# Uniform density and the vanishing of hard-wall heating

**The statement.** With a uniform ion density, current continuity makes the plasma electrons drift at the velocity $u(t)$ of the sheath edge. A Maxwellian shifted by $u$ receives the power $nk_BT_eu$ per unit area, so its cycle-averaged heating is zero at constant $n$ and $T_e$. The assumption examined here is the uniform density.

**1. At "sheath edge": the premises.**

The electrode lies at $x=0$ and the plasma fills $x>s(t)$, with

$$s=s_0(1-\cos\omega t),\qquad u=\dot s=u_0\sin\omega t,\qquad u_0=\omega s_0 .$$

Thus $u>0$ while the sheath expands. The edge is a hard wall, which reflects every electron elastically in its own rest frame. The electrons have mass $m$ and make no collisions. Their motion parallel to the electrode is integrated out, leaving a distribution $f(x,v,t)$ with density $n_e$, drift $u_e$ and pressure $p=m\int(v-u_e)^2f\,dv$.

The ions are singly charged and fixed. Positive and negative ions therefore enter through the net density $N(x)=n_+-n_-$. The plasma is taken to be quasineutral, $n_e=N(x)$, with a Debye length short compared with the scale of $N$ and with $\omega$ far below the electron plasma frequency.

Far from the wall $N$ tends to $n$, the pressure tends to $nT$ with $T=k_BT_e$, and the arriving electrons form a drifting Maxwellian. The normalised one-dimensional Maxwellian and the three-dimensional mean speed are

$$g(w)=\frac{e^{-w^2/v_T^2}}{\sqrt\pi\,v_T},\qquad v_T=\sqrt{\frac{2T}{m}},\qquad \bar v=\frac{2v_T}{\sqrt\pi}.$$

Powers are per unit area, and angle brackets denote the cycle average.

**2. At "receives the power": the wall works against a pressure.**

An electron with $v<u$ meets the wall at the relative speed $z=u-v$, leaves with velocity $2u-v$ and gains the energy $2muz$. Such electrons arrive at the rate $zf\,dz$, so the wall delivers

$$S=p_wu,\qquad p_w=2m\int_0^\infty z^2f(s,u-z,t)\,dz. \tag{1}$$

In the frame of the wall the reflected electrons mirror the incident ones, so $p_w$ is the pressure $p$ at $x=s$.

Let the incident electrons have $f=ng(v-u_d)$. With $\int_0^\infty z^2g\,dz=T/2m$ and $\int_0^\infty zg\,dz=\bar v/4$, expansion to first order in the slip $u-u_d$ gives

$$S=nTu+mn\bar v\,u\,(u-u_d). \tag{2}$$

For $u_d=u$ there is no slip to expand in, so $S=nTu$ at any amplitude and $\langle S\rangle=0$. For a Maxwellian at rest, $u_d=0$, the second term has the mean

$$S_0=\tfrac12\,mn\bar v\,u_0^2 ,$$

which serves below as the scale for the corrections.

**3. At "current continuity": where uniformity enters.**

Since $n_e=N(x)$ does not depend on time, the electron flux $Nu_e$ does not depend on $x$. No electron crosses the wall, so $u_e=u$ there, and

$$N(x)\,u_e(x,t)=N(s)\,u(t). \tag{3}$$

Multiplied by the elementary charge $e$, the right side is the rate of change of the sheath charge $e\int_0^sN\,dx$. Equation (3) thus equates the conduction current in the plasma to the displacement current of the sheath.

Uniformity enters when $N$ is cancelled from (3) to give $u_e=u$ at every $x$. A uniform electric force $F=m\dot u$ can then carry all the electrons along together: $f=ng(v-u)$ satisfies both the reflection condition and the Vlasov equation

$$\partial_tf+v\,\partial_xf+\frac Fm\,\partial_vf=0 .$$

For a nonuniform $N$ the correction cannot be read from (2). Replacing $n$ by $N(s)$ in $nTu$ gives the time derivative of $T\int_0^sN\,dx$, whose mean is zero. Nor does (3) supply a slip at the wall, since it gives $u_e(s)=u$ for any profile. The response of $f$ to the gradient has to be calculated.

**4. At "heating": the wall is one of two sources of work.**

The first moment of the Vlasov equation is

$$mn_e(\partial_t+u_e\partial_x)u_e=-\partial_xp+n_eF .$$

Multiply by $u_e$, integrate from $s$ to a distant fixed plane $X$, and integrate the pressure term by parts. The result is

$$S+S_F=\frac{dK}{dt}+\Big[pu_e+\tfrac12mn_eu_e^3\Big]_{x=X}+Q, \tag{4}$$

where

$$S_F=\int_s^Xn_eu_eF\,dx,\qquad K=\int_s^X\tfrac12mn_eu_e^2\,dx,\qquad Q=-\int_s^Xp\,\partial_xu_e\,dx .$$

Here $S_F$ is the power of the electric field in the plasma and $K$ is the energy of the flow. The compression work $Q$ is the rate at which energy passes into random motion, and it is what "heating" means below.

By (3), $K$ is periodic and $u_e$ is odd in $t$. At $X$ the pressure is the constant $nT$, so the bracket in (4) has zero mean, and

$$\langle S\rangle+\langle S_F\rangle=\langle Q\rangle. \tag{5}$$

For uniform $N$, $\partial_xu_e=0$ and $Q$ vanishes at each instant. The power $nTu$ that enters at the wall leaves at the same instant as pressure work on the plane $X$.

**5. At "uniform ion density": the assumption dropped.**

Let the net ion density fall toward the electrode by a small fraction $\delta$ over a length $\ell$:

$$N(x)=n\left(1-\delta\,e^{-x/\ell}\right).$$

Pass to the frame of the wall, with $y=x-s$ and $w=v-u$. The static profile becomes a time-dependent perturbation of the electron density,

$$n_1(y,t)=-n\,\delta\,e^{-s(t)/\ell}\,e^{-y/\ell}.$$

With $a=s_0/\ell$, the Fourier series of $e^{a\cos\omega t}$ in modified Bessel functions $I_j$ gives

$$\delta\,e^{-s/\ell}=\delta\,e^{-a}I_0(a)+\sum_{j\ge1}A_j\cos j\omega t,\qquad A_j=2\delta\,e^{-a}I_j(a). \tag{6}$$

To first order in $\delta$, equation (3) gives $\partial_xu_e=-\partial_tn_1/n$, with the time derivative taken at fixed $y$. During expansion the electrons are pushed into a region of higher ion density and are compressed.

Write $p=nT+p_1$. The constant part contributes $-nT[u_e(X)-u]$ to $Q$, and this has zero mean. To second order in $\delta$ there remains

$$\langle Q\rangle=\frac1n\int_0^\infty\langle p_1\,\partial_tn_1\rangle\,dy. \tag{7}$$

Both factors are of first order, so the heating has no term linear in $\delta$. Its quadratic term requires a part of $p_1$ that is out of phase with $n_1$.

**6. At "constant $T_e$": the pressure that accompanies $n_1$.**

In the frame of the wall the electric and inertial forces combine into $F-m\dot u=-\partial_yV$, where the potential energy $V$ is of first order. The wall is at rest at $y=0$. Reflection is reproduced by extending the problem to $y<0$ with $f(-y,-w)=f(y,w)$, which makes $n_1$, $p_1$ and $V$ even in $y$.

Put $f=ng(w)+f_1$ and take a component proportional to $e^{iky-i\Omega t}$, with $k>0$ and $\Omega=j\omega$. Since $g'=-mwg/T$, the linearised Vlasov equation gives

$$f_1=-\frac{nV}{T}\,\frac{w\,g(w)}{w-c},\qquad c=\frac\Omega k .$$

Causality gives $\Omega$ an infinitesimal positive imaginary part. Integration over $w$ then yields $n_1=-(nV/T)\,W(\zeta)$, where $\zeta=c/v_T$ and

$$W(\zeta)=1-2\zeta e^{-\zeta^2}\int_0^\zeta e^{\tau^2}d\tau+i\sqrt\pi\,\zeta e^{-\zeta^2}.$$

The drift in this frame is of first order, so its square drops out of the pressure and $p_1=m\int w^2f_1\,dw$. The identity

$$\frac{w^3}{w-c}=w^2+cw+c^2\frac{w}{w-c}$$

gives $p_1=-nV(1+2\zeta^2W)$. Quasineutrality prescribes $n_1$, and $V$ takes the value needed to produce it. Eliminating $V$,

$$p_1=\gamma(\zeta)\,Tn_1,\qquad \gamma=\frac1W+2\zeta^2. \tag{8}$$

For $\zeta\to0$, $\gamma\to1$ and the compression is isothermal. For $\zeta\to\infty$, $\gamma\to3$, the adiabatic index for one degree of freedom. Both limits are real and give no heating in (7). Between them

$$-\operatorname{Im}\gamma=\sqrt\pi\,\zeta\,\Phi(\zeta),\qquad \Phi(\zeta)=\frac{e^{-\zeta^2}}{|W(\zeta)|^2}>0. \tag{9}$$

The pressure leads the density, so it is higher during compression than during expansion. This phase shift comes from the pole at $w=c$, that is, from electrons moving at the phase velocity of the component. Because $\gamma\ne1$, the ratio $p/n_e$ oscillates: dropping uniform density also removes the constancy of the temperature along $x$.

The linearisation treats the electron orbits as weakly deflected. The static part of $V$ is of order $\delta\,T$, and an electron resonant at $k=1/\ell$ has the kinetic energy $\tfrac12m\omega^2\ell^2=\beta^2T$, where

$$\beta=\frac{\omega\ell}{v_T}.$$

The premises of the expansion are therefore $\delta\ll1$ and $\delta\ll\beta^2$.

**7. At "is zero": the first correction to the heating.**

The Fourier transform of $e^{-|y|/\ell}$ is $2\ell/(1+k^2\ell^2)$, so harmonic $j$ of $n_1$ has the transform $-2n\ell A_j/(1+k^2\ell^2)$. For one component, (8) gives

$$\langle p_1\,\partial_tn_1\rangle=\tfrac12\,\Omega T\,(-\operatorname{Im}\gamma)\,|n_1|^2 .$$

Products of different harmonics average to zero, and so do products with the static part. For even functions Parseval's theorem turns $\int_0^\infty dy$ into $\int_0^\infty dk/2\pi$, so (7) becomes

$$\langle Q\rangle=\sum_{j\ge1}\frac{j\omega\,nT}{4\pi}\int_0^\infty\left(\frac{2\ell A_j}{1+k^2\ell^2}\right)^2(-\operatorname{Im}\gamma)\,dk .$$

Substitute $k=j\omega/(\zeta v_T)$, insert (6) and (9), and use $T/(\sqrt\pi\,v_T)=m\bar v/4$. The first correction to the heating is

$$\boxed{\;\frac{\langle Q\rangle}{S_0}=\frac{2\delta^2e^{-2a}}{a^2}\sum_{j\ge1}j^2I_j(a)^2\,G(j\beta)\;} \tag{10}$$

with

$$G(b)=\int_0^\infty\frac{\zeta^3\,\Phi(\zeta)}{(\zeta^2+b^2)^2}\,d\zeta .$$

Every term is positive, so a density that rises toward the electrode heats the electrons as one that falls does. For a small excursion, $a\to0$, the fundamental survives with $I_1\to a/2$, and (10) reduces to $\tfrac12\delta^2G(\beta)$.

The denominator in $G$ exceeds $b^4$, so $G(b)<C/b^4$, where $C=\int_0^\infty\zeta^3\Phi\,d\zeta$ = 4.70. At fixed $\delta$ the zero is therefore recovered when $\ell$ becomes long compared with $v_T/\omega$, the distance a thermal electron covers in one radian of the cycle.

**8. Back at (1): the wall's own power changes at first order.**

The pressure at the wall is the inverse transform of $p_1$ at $y=0$, which for an even function is $\int_0^\infty dk/\pi$ of its transform. The part that correlates with $u=u_0\sin\omega t$ is the imaginary part of the fundamental. Hence

$$\langle S\rangle=\frac{u_0}{2\pi}\int_0^\infty\frac{2nT\ell A_1}{1+k^2\ell^2}\,(-\operatorname{Im}\gamma)\,dk ,$$

and the same substitution gives

$$\frac{\langle S\rangle}{S_0}=\delta\,\frac{e^{-a}I_1(a)}{a}\,H(\beta),\qquad H(b)=\int_0^\infty\frac{\zeta\,\Phi(\zeta)}{\zeta^2+b^2}\,d\zeta. \tag{11}$$

This is linear in $\delta$, while $\langle Q\rangle$ is quadratic. By (5), $\langle S_F\rangle=-\langle S\rangle$ at first order: the field that maintains quasineutrality takes back the first-order work of the wall. Once the density is nonuniform, the hard-wall power (1) and the heating are different quantities, and the heating is (10).

**9. The size in a model oxygen discharge.**

Take oxygen at 5 mTorr, driven at 13.56 MHz, with its negative ions absorbed into $N$. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Gas temperature | 300 K |
| Electron temperature $T$ | 3 eV |
| Bulk electron density $n$ | 2 × 10¹⁵ m$^{-3}$ |
| Edge amplitude $s_0$ | 2 mm |
| Density depletion $\delta$ | 0.1 |
| Ion–neutral cross section $\sigma$ | 5 × 10⁻¹⁹ m$^2$ |
| Electron momentum-transfer rate coefficient $R_m$ | 5 × 10⁻¹⁴ m$^3$/s |

The ideal-gas law gives a gas density $n_g$ of 1.61 × 10²⁰ m$^{-3}$. As a further assumption, $\ell$ is set equal to the ion mean free path $1/(n_g\sigma)$, which is 12.4 mm. Then $a$ = 0.161 and $\beta$ = 1.03. The electron collision frequency $\nu=n_gR_m$ is 8.05 × 10⁶ s$^{-1}$.

With $\omega_p=\sqrt{ne^2/\varepsilon_0m}$ and $\lambda_D=\sqrt{\varepsilon_0T/ne^2}$, the ratios that the premises take to be small are $\lambda_D/\ell$ = 0.023, $\omega/\omega_p$ = 0.034, $\nu/\omega$ = 0.094 and $\delta/\beta^2$ = 0.094. Each is below 1/10.

The integrals are $G(\beta)$ = 0.323 and $H(\beta)$ = 0.667. The sum in (10) is taken through $j=3$, and the fundamental supplies 99.8 percent of it. Equations (10) and (11) become $\langle Q\rangle/S_0$ = 0.118 $\delta^2$ and $\langle S\rangle/S_0$ = 0.285 $\delta$. At the assumed depletion the powers are as follows.

| Quantity | Power (W/m$^2$) | Ratio to $S_0$ |
|---|---|---|
| Amplitude $nTu_0$ of the reversible power | 164 | 5.34 |
| Scale $S_0$ | 30.7 | 1 |
| Mean wall power $\langle S\rangle$, first order | 0.874 | 0.0285 |
| Heating $\langle Q\rangle$, second order | 0.0361 | 0.00118 |

The gradient thus replaces the zero by a heating of 0.12 percent of $S_0$. Counting the wall's power as the heating would overstate it by a factor of 24.

For comparison, a drag force $-m\nu u$ on each electron dissipates $\tfrac12mn\nu u_0^2$ per unit volume. This matches $\langle Q\rangle$ in a slab of thickness $(\bar v/\nu)\langle Q\rangle/S_0$, which is 0.17 mm, less than a tenth of $\ell$. In this model the collisionless heating restored by the gradient is positive, and it is smaller than the collisional dissipation in a layer as thick as the gradient itself.

The gradient length $\ell$ is varied in the figure, which shows the wall power (11) and the heating (10) in units of $S_0$ at fixed $\delta$ = 0.1, $s_0$ = 2 mm, $T$ = 3 eV and a frequency of 13.56 MHz. Both fall toward the zero of the uniform plasma as $\ell$ grows beyond the ion mean free path used above. The heating approaches $\delta^2C/2\beta^4$ and so falls as $\ell^{-4}$, while the wall power falls only as $\ell^{-2}$ and overstates the heating more the gentler the gradient is.

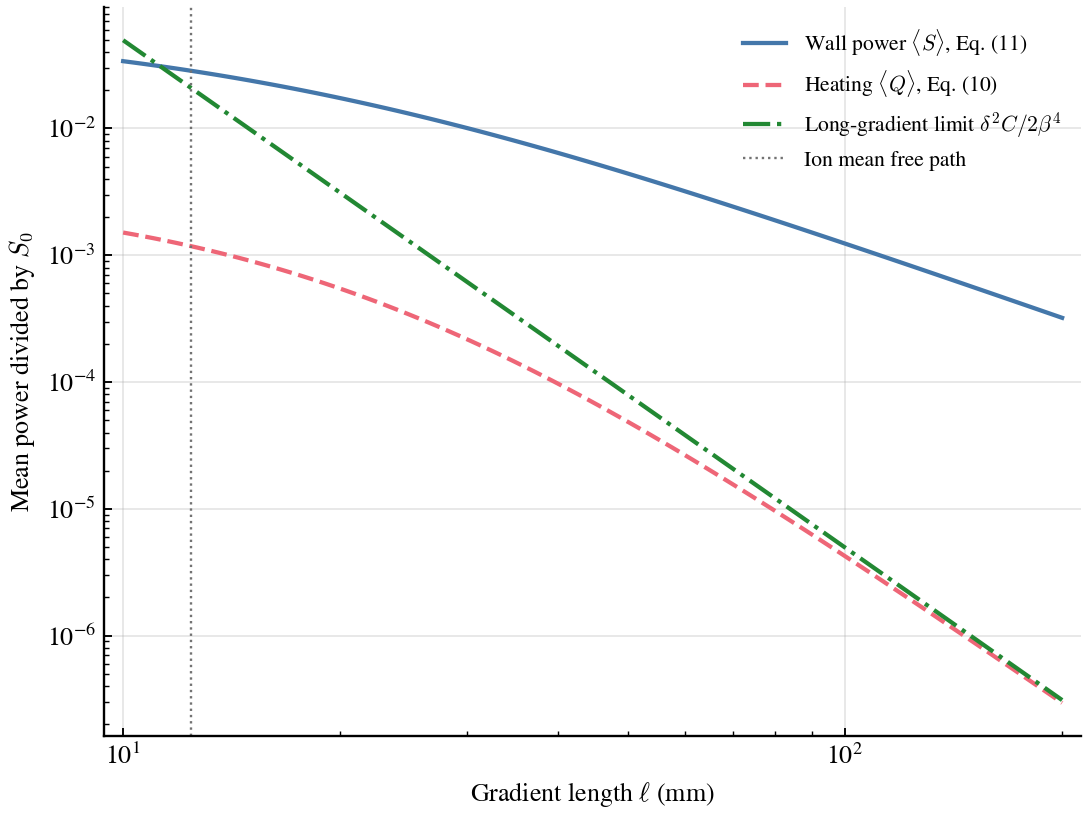

